# Two-dimensional exciton series: limits and scaling

An electron and a hole confined to a plane and bound by a $1/r$ attraction have the levels

$$E_n=-\frac{Ry^*}{(n-\tfrac12)^2},\qquad n=1,2,3,\dots$$

with orbital degeneracy $2n-1$. This page derives the series, then follows it as each parameter becomes small or large. The numbers refer to a model of an In$_{0.53}$Ga$_{0.47}$As/InP well.

## Model and conventions

- Both bands are parabolic and isotropic, with masses $m_e$ and $m_h$. We write $M=m_e+m_h$ and $\mu=m_em_h/M$.
- One dielectric constant $\varepsilon$ holds throughout the stack.
- The well has width $L$ and infinite barriers.
- The pair has no in-plane centre-of-mass motion, and $r$ is the in-plane separation.
- Energies $E_n$ are measured from the edge of the lowest electron–hole subband pair. The binding energy $B$ is that edge minus the ground-state energy.
- Spin and electron–hole exchange are left out.

| Input | Value | Origin |
|---|---|---|
| $\varepsilon$ | 12.34 | static value of InP at 300 K, compiled by Rakita 2019, assigned to the whole stack |
| $m_e$ | 0.042 free-electron masses | assumed |
| $m_h$ | 0.42 free-electron masses | assumed |

## Dimensional analysis

For $L\to0$ the problem contains $\hbar$, $\mu$ and $e^2/(4\pi\varepsilon_0\varepsilon)$. They form one length and one energy:

$$a_B=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{\mu e^2},\qquad Ry^*=\frac{\hbar^2}{2\mu a_B^2}.$$

No dimensionless group is left, so every level is $Ry^*$ times a pure number. Hence energies scale as $\mu/\varepsilon^2$ and lengths as $\varepsilon/\mu$. The model has $a_B=$ 17.1 nm and $Ry^*=$ 3.41 meV.

A finite width adds the group $L/a_B$, and the motion across the well adds $\mu/M$:

$$B=Ry^*\,F(L/a_B,\ \mu/M).$$

## The series at zero width

Take $a_B$ as the unit of length and $Ry^*$ as the unit of energy. For angular momentum $m$ the radial equation is

$$u''+\frac{u'}{r}-\frac{m^2}{r^2}u+\frac{2}{r}u=\kappa^2u,\qquad E=-\kappa^2.$$

Setting $u=r^{|m|}e^{-\kappa r}w(2\kappa r)$ turns it into Kummer's equation with first parameter $|m|+\tfrac12-1/\kappa$. A normalisable solution needs this parameter to equal $-n_r$, with $n_r=0,1,2,\dots$ With $n=n_r+|m|+1$ this gives $\kappa=1/(n-\tfrac12)$, which is the series above. Each $n$ admits $|m|\le n-1$, hence $2n-1$ states.

The s states are $\phi_n=N_ne^{-\kappa r}L_{n-1}(2\kappa r)$, with $L_{n-1}$ a Laguerre polynomial and $L_{n-1}(0)=1$. Since $\int_0^\infty x e^{-x}L_{n-1}^2\,dx=2n-1$, normalisation gives, in ordinary units,

$$|\phi_n(0)|^2=\frac{1}{\pi a_B^2(n-\frac12)^3}.$$

The ground state is $\phi_1\propto e^{-2r/a_B}$ with $B=4Ry^*=$ 13.6 meV. The 1s–2s gap is $\tfrac{32}{9}Ry^*=$ 12.1 meV.

## Mass ratio

Let $\rho=m_e/m_h$, so that $\mu=m_e/(1+\rho)$.

- **Heavy hole, $\rho\ll1$:** $\mu\simeq m_e(1-\rho)$. The electron mass sets the energy scale.
- **Light hole, $\rho\gg1$:** $\mu\simeq m_h(1-1/\rho)$. The hole mass sets it.
- **Crossover, $\rho=1$:** $\mu$ is half of either mass.

The model has $\rho=$ 0.100. An infinitely heavy hole would raise $4Ry^*$ to 15.0 meV.

## Well width

### Narrow well, $L\ll a_B$

Let $Z=z_e-z_h$. Averaging over the lowest subbands replaces $1/r$ by $\langle(r^2+Z^2)^{-1/2}\rangle$. The lost attraction is concentrated at small $r$, and its area integral is

$$\int d^2r\left(\frac1r-\frac1{\sqrt{r^2+Z^2}}\right)=2\pi|Z|.$$

Because $e^2/(4\pi\varepsilon_0\varepsilon)=2Ry^*a_B$, first-order perturbation theory raises an s level by

$$\Delta E_n=2Ry^*a_B\,|\phi_n(0)|^2\,2\pi\langle|Z|\rangle=\frac{4Ry^*}{(n-\frac12)^3}\frac{\langle|Z|\rangle}{a_B}.$$

Both particles have the density $(2/L)\sin^2(\pi z/L)$, which gives

$$\langle|Z|\rangle=\zeta L,\qquad \zeta=\frac13-\frac{5}{4\pi^2}.$$

The ground state therefore has

$$B\simeq Ry^*\left(4-32\,\zeta\frac{L}{a_B}\right).$$

Two estimates fix the order of the next terms:

- The lost attraction has a tail $Z^2/(2r^3)$, which contributes at order $(L/a_B)^2\ln(a_B/L)$.
- Mixing with higher subbands has couplings of order $Ry^*a_B/L$ and denominators of order $Ry^*(a_B/L)^2$. It acts with probability of order $(L/a_B)^2$, so it also starts at second order in $L/a_B$, up to logarithms.

The shift has the form of a quantum defect. To first order, $n-\tfrac12$ becomes $n-\tfrac12+\delta$ with $\delta=2\zeta L/a_B$, the same for all s states. States with $m\neq0$ vanish at $r=0$ and have no term linear in $L$. Width thus lifts the degeneracy: 2s lies above 2p by $\tfrac{32}{27}\zeta(L/a_B)Ry^*$, or 0.0489 meV at $L=$ 1 nm.

### Wide well, $L\gg a_B$

The pair now forms a three-dimensional exciton with binding $Ry^*$, whose centre of mass is quantised across the well. This costs $\pi^2\hbar^2/(2ML^2)$. The subband-pair edge lies higher than the bulk edge by $\pi^2\hbar^2/(2\mu L^2)$. Subtracting,

$$B\simeq Ry^*\left[1+\pi^2\left(1-\frac{\mu}{M}\right)\frac{a_B^2}{L^2}\right].$$

The walls disturb the relative motion within a distance of order $a_B$. This changes the effective width for the centre of mass by that order and enters $B$ at order $(a_B/L)^3$.

### Crossover

Two lengths mark where the expansions end:

- The narrow-well law falls to the bulk value $Ry^*$ at $L_1=3a_B/(32\zeta)=$ 7.76 nm.
- The wide-well correction grows to $Ry^*$ at $L_2=\pi a_B\sqrt{1-\mu/M}=$ 51.5 nm.

A well of $L=$ 10 nm lies between them. There a variational bound helps. Take the lowest subband functions times $e^{-\beta r/a_B}$. The in-plane kinetic energy is $\beta^2Ry^*$, and the variational theorem gives

$$\frac{B}{Ry^*}\ \ge\ 4\beta\left\langle\int_0^\infty\frac{x\,e^{-x}\,dx}{\sqrt{x^2+(2\beta Z/a_B)^2}}\right\rangle-\beta^2 .$$

The average uses the distribution of $s=|Z|/L$ on $0\le s\le1$,

$$p(s)=2\left[(1-s)\left(1+\tfrac12\cos2\pi s\right)+\frac{3}{4\pi}\sin2\pi s\right].$$

At $Z=0$ the right side is $4\beta-\beta^2$, whose maximum 4 at $\beta=2$ returns the planar result. For the intermediate well we use the assumed trial value $\beta=$ 1.3.

| $L$ (nm) | Formula | $B$ (meV) |
|---|---|---|
| $\to0$ | planar series | 13.6 |
| 1 | narrow-well law | 12.3 |
| 10 | variational lower bound | 8.44 |
| 100 | wide-well law | 4.31 |
| $\to\infty$ | bulk exciton | 3.41 |

At 10 nm the narrow-well law would give 0.453 meV. This is below the lower bound, so the linear law has failed there.

## Dielectric constant and mass scale

At fixed $L$, changing $\varepsilon$ moves the well along the same curve $F$, because $a_B\propto\varepsilon$. Multiplying both masses by a common factor does so too, because $a_B\propto1/\mu$ and $\mu/M$ stays fixed.

- **Large $\varepsilon$ or small $\mu$:** the exciton outgrows the well. The leading binding scales as $\mu/\varepsilon^2$, with a relative correction proportional to $\mu L/\varepsilon$.
- **Small $\varepsilon$ or large $\mu$:** the exciton fits inside the well. The leading binding again scales as $\mu/\varepsilon^2$, but with a quarter of the planar prefactor. The added confinement term does not depend on $\varepsilon$.

For $L=$ 10 nm the two marks $L_1$ and $L_2$ translate as follows, with the other parameter held at its model value.

| Parameter | Mark $L=L_1$ (narrow side) | Mark $L=L_2$ (wide side) |
|---|---|---|
| $\varepsilon$ | 15.9 | 2.40 |
| $\mu$ (free-electron masses) | 0.0296 | 0.196 |

## Quantum number and linewidth

The spacing of neighbouring planar levels is

$$E_{n+1}-E_n=\frac{2n\,Ry^*}{(n^2-\frac14)^2}\simeq\frac{2Ry^*}{n^3}\left(1+\frac{1}{2n^2}\right)\quad(n\gg1).$$

For a linewidth $\Gamma$, spacing and width become equal near $n_\Gamma=(2Ry^*/\Gamma)^{1/3}$. An assumed $\Gamma=$ 0.5 meV gives $n_\Gamma=$ 2.39. The 2s–3s spacing, 0.970 meV, exceeds $\Gamma$. The 3s–4s spacing, 0.267 meV, does not.

## Optical strength

For a dipole-allowed band edge with a constant momentum matrix element, Elliott's theory makes the oscillator strength per area proportional to $|\phi_n(0)|^2/\hbar\omega_n$, where $\hbar\omega_n$ is the photon energy of the line. For the planar series,

$$\frac{f_{2s}}{f_{1s}}=\frac1{27}\,\frac{\hbar\omega_1}{\hbar\omega_2}=\frac1{27}\left(1-\frac{32Ry^*}{9\hbar\omega_2}\right).$$

The ratio tends to $1/27$ when $Ry^*\ll\hbar\omega_2$. With an assumed subband-pair edge at 0.85 eV, the photon-energy factor lowers it by 1.43 percent.

### Above the edge

Let $\Delta$ be the pair's kinetic energy in units of $Ry^*$, so $ka_B=\sqrt\Delta$. The regular s solution with $u(0)=1$ is

$$u=e^{-ikr}\,{}_1F_1\!\left(\tfrac12+i\gamma;1;2ikr\right),\qquad \gamma=\frac1{ka_B}.$$

At large $r$ its squared amplitude is $e^{-\pi\gamma}\cosh(\pi\gamma)$ times that of the free solution, by $|\Gamma(\tfrac12+i\gamma)|^2=\pi/\cosh\pi\gamma$. Normalising to equal amplitude at large $r$ enhances the contact density by

$$C(\Delta)=\frac{e^{\pi\gamma}}{\cosh\pi\gamma}=1+\tanh\frac{\pi}{\sqrt\Delta}.$$

- **Near the edge, $\Delta\ll1$:** $C\simeq2-2e^{-2\pi/\sqrt\Delta}$.
- **Far above it, $\Delta\gg\pi^2$:** $C\simeq1+\pi/\sqrt\Delta$.
- **Crossover, $C=\tfrac32$:** $\Delta=(2\pi/\ln3)^2=$ 32.7, which is 112 meV above the edge.

How well do the two limiting forms of $C(\Delta)$ hold as they approach the crossover? The plot compares them with the full enhancement, which depends on $\Delta$ alone: the near-edge form runs below it and the far form above it. At the marked crossover, where the full result is $\tfrac32$, they give 1.33 and 1.55.

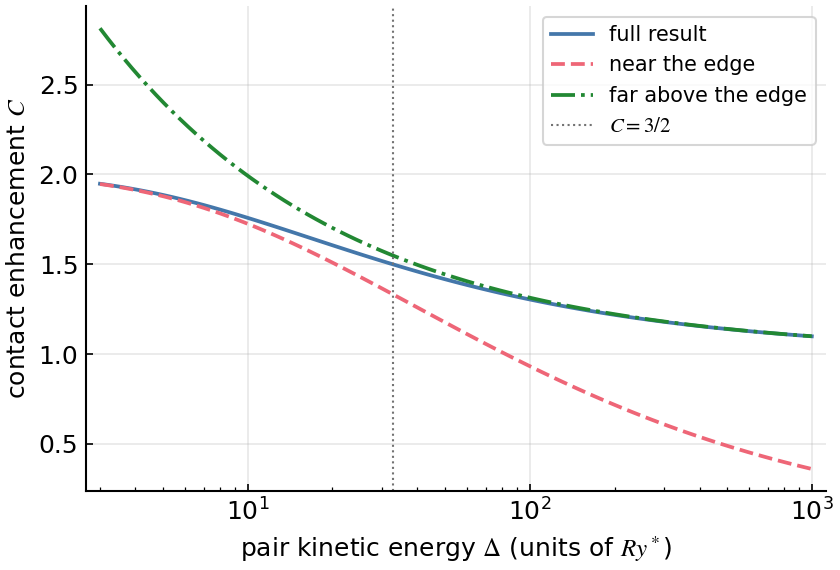

The bound lines join this continuum smoothly. Dividing $|\phi_n(0)|^2$ by $dE_n/dn=2Ry^*/(n-\tfrac12)^3$ gives $1/(2\pi a_B^2Ry^*)$ for every $n$. Free pairs have $1/(4\pi a_B^2Ry^*)$ per spin configuration, so the ratio is 2, equal to $C(0)$.